\section*{Steady coverage and polarization slope under a cationic suppressor}

\subsection*{Question and premises}

A model cobalt sulfate bath contains a dilute cationic polymer that adsorbs on the deposit with fractional coverage $q$. Its concentration $C$ at the surface is fixed, so suppressor transport sets no limit. Coverage and growth velocity $v$ obey
\begin{equation}
\frac{dq}{dt}=g(q,f)=kC(1-q)-Bvq,\qquad v=f\,w(q),
\label{eq:model}
\end{equation}
\begin{equation}
w(q)=v_0(1-q)+v_1q=v_1+\Delta(1-q),\qquad \Delta=v_0-v_1,
\label{eq:w}
\end{equation}
with $v_0>v_1>0$ and $k,C,B>0$. The interfacial potential $E$, free of ohmic drop, enters through
\begin{equation}
f=\exp\!\left(\frac{\alpha F\eta}{RT}\right),\qquad \eta=E_{\rm ref}-E ,
\label{eq:f}
\end{equation}
so $\eta$ grows in the cathodic direction. All current deposits cobalt of constant molar volume, and the magnitude of the current density is therefore proportional to $v$.

(a) How many steady coverages exist at each $E$? (b) Find the logarithmic slope $m=d\ln v/d\ln f$ of the steady polarization curve and decide whether the curve has a fold.

\subsection*{Wrong attempt at part (b)}

\textbf{This attempt is wrong.} Differentiate $g=0$ with respect to coverage:
\begin{equation}
\frac{\partial g}{\partial q}=-kC-Bv .
\label{eq:faulty}
\end{equation}
With $\partial g/\partial\ln f=-Bvq$ and the steady relation $q=kC/(kC+Bv)$,
\begin{equation}
\frac{dq}{d\ln f}=-\frac{Bvq}{kC+Bv}=-q(1-q).
\label{eq:wrongq}
\end{equation}
The steady state also gives $v=kC(1-q)/(Bq)$, hence $d\ln v/dq=-1/[q(1-q)]$, and
\begin{equation}
m_{\rm wrong}=1 .
\label{eq:wrongm}
\end{equation}

\subsection*{Symptom}

A slope $m=1$ at every potential makes $v/f$ constant. But $v/f=w(q)$, and (\ref{eq:wrongq}) says that $q$ changes with $f$. Since $\Delta>0$, $w$ must change too. The attempt contradicts itself.

\subsection*{Faulty line}

The error is in (\ref{eq:faulty}), which holds $v$ constant although $v$ depends on $q$. The product rule supplies the missing term $-Bq\,\partial v/\partial q=+Bf\Delta q$.

\subsection*{Mended derivation}

\textbf{(a)} At fixed $E$, $g$ is a quadratic in $q$, with
\begin{equation}
g(0)=kC>0,\qquad g(1)=-Bfv_1<0 .
\end{equation}
A quadratic with opposite signs at the ends of an interval has exactly one root inside it. Each $E$ therefore has one steady coverage. As the leading coefficient $Bf\Delta$ is positive, this is the smaller root:
\begin{equation}
q=\frac{kC+Bfv_0-\sqrt{(kC+Bfv_0)^2-4kCBf\Delta}}{2Bf\Delta}.
\label{eq:root}
\end{equation}
Bistability needs two stable steady states at the same $E$, so it is excluded.

\textbf{(b)} The full derivative is
\begin{equation}
\frac{\partial g}{\partial q}=-kC-Bfw+Bf\Delta q .
\end{equation}
Inserting the steady relation $kC=Bfwq/(1-q)$ gives
\begin{equation}
\frac{\partial g}{\partial q}=-\frac{Bf}{1-q}\left[w-\Delta q(1-q)\right]
=-\frac{Bf}{1-q}\left[v_1+\Delta(1-q)^2\right]<0 .
\label{eq:stable}
\end{equation}
The steady state is stable, and implicit differentiation yields
\begin{equation}
\frac{dq}{d\ln f}=-\frac{q(1-q)\,w}{v_1+\Delta(1-q)^2}.
\end{equation}
Multiplication by $d\ln v/dq=-1/[q(1-q)]$ gives
\begin{equation}
\boxed{\,m=\frac{v_1+\Delta(1-q)}{v_1+\Delta(1-q)^2}\,}
\label{eq:m}
\end{equation}
For $0<q<1$ this is finite and greater than 1. Thus $v$ rises strictly with $\eta$, and the polarization curve has no fold.

\subsection*{Size of the error in the model bath}

Take $T=298.15$ K and $\eta=80$ mV. The assumed parameters are $\alpha=0.5$, $k=100\ \mathrm{m^3\,mol^{-1}\,s^{-1}}$, $C=0.01\ \mathrm{mol\,m^{-3}}$, $B=0.01\ \mathrm{nm^{-1}}$, $v_0=20\ \mathrm{nm\,s^{-1}}$ and $v_1=0.2\ \mathrm{nm\,s^{-1}}$. Equations (\ref{eq:f}), (\ref{eq:root}) and (\ref{eq:m}) give
\begin{equation}
f=4.74,\qquad q=0.930,\qquad m=5.34.
\end{equation}
The potential change per decade of current is
\begin{equation}
b=\frac{d\eta}{d\log_{10}v}=\frac{RT\ln 10}{\alpha F\,m}.
\end{equation}
The wrong attempt gives $118$ mV per decade; the mended result is $22.2$ mV per decade. The attempt overstates $b$ by the factor $m=5.34$.

The symptom appears in numbers as well: between $\eta=80$ mV and $90$ mV, $v/f$ rises from $1.58$ to $3.61\ \mathrm{nm\,s^{-1}}$, whereas (\ref{eq:wrongm}) requires it to stay constant.

The steady polarization curve climbs from near the full-coverage line $v=fv_1$ towards the bare-surface line $v=fv_0$ without folding back. The growth velocity $v$ is plotted on a logarithmic scale against $\eta$, with $T=298.15$ K, $C=0.01\ \mathrm{mol\,m^{-3}}$ and the other model parameters held at the values above. Both limiting lines have the slope $m=1$ of the wrong attempt, and the steady curve is steeper than either.

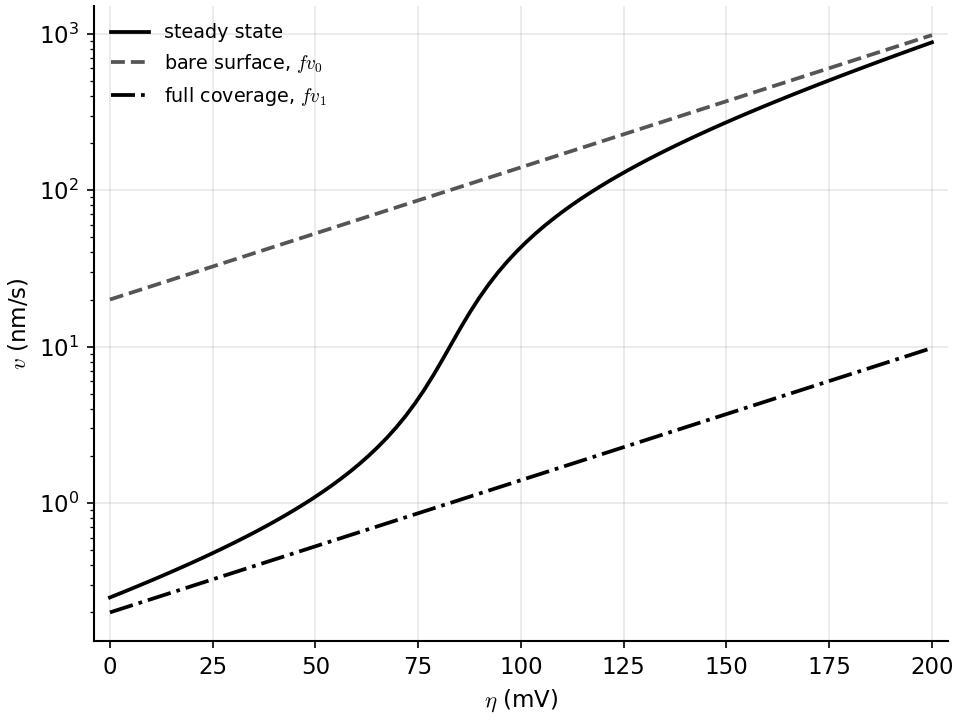

To bound the error over all potentials, set $p=1-q$. The condition $dm/dp=0$ reads $v_1-2v_1p-\Delta p^2=0$. Its left side falls from $v_1$ at $p=0$ to $-v_0$ at $p=1$, so its one zero in this interval is the maximum of $m$:
\begin{equation}
p^*=\frac{\sqrt{v_1}}{\sqrt{v_0}+\sqrt{v_1}},\qquad
m_{\max}=\frac{1}{2p^*}=\frac12\left(1+\sqrt{\frac{v_0}{v_1}}\right)=5.50.
\end{equation}
The suppressor steepens the curve by at most this finite factor.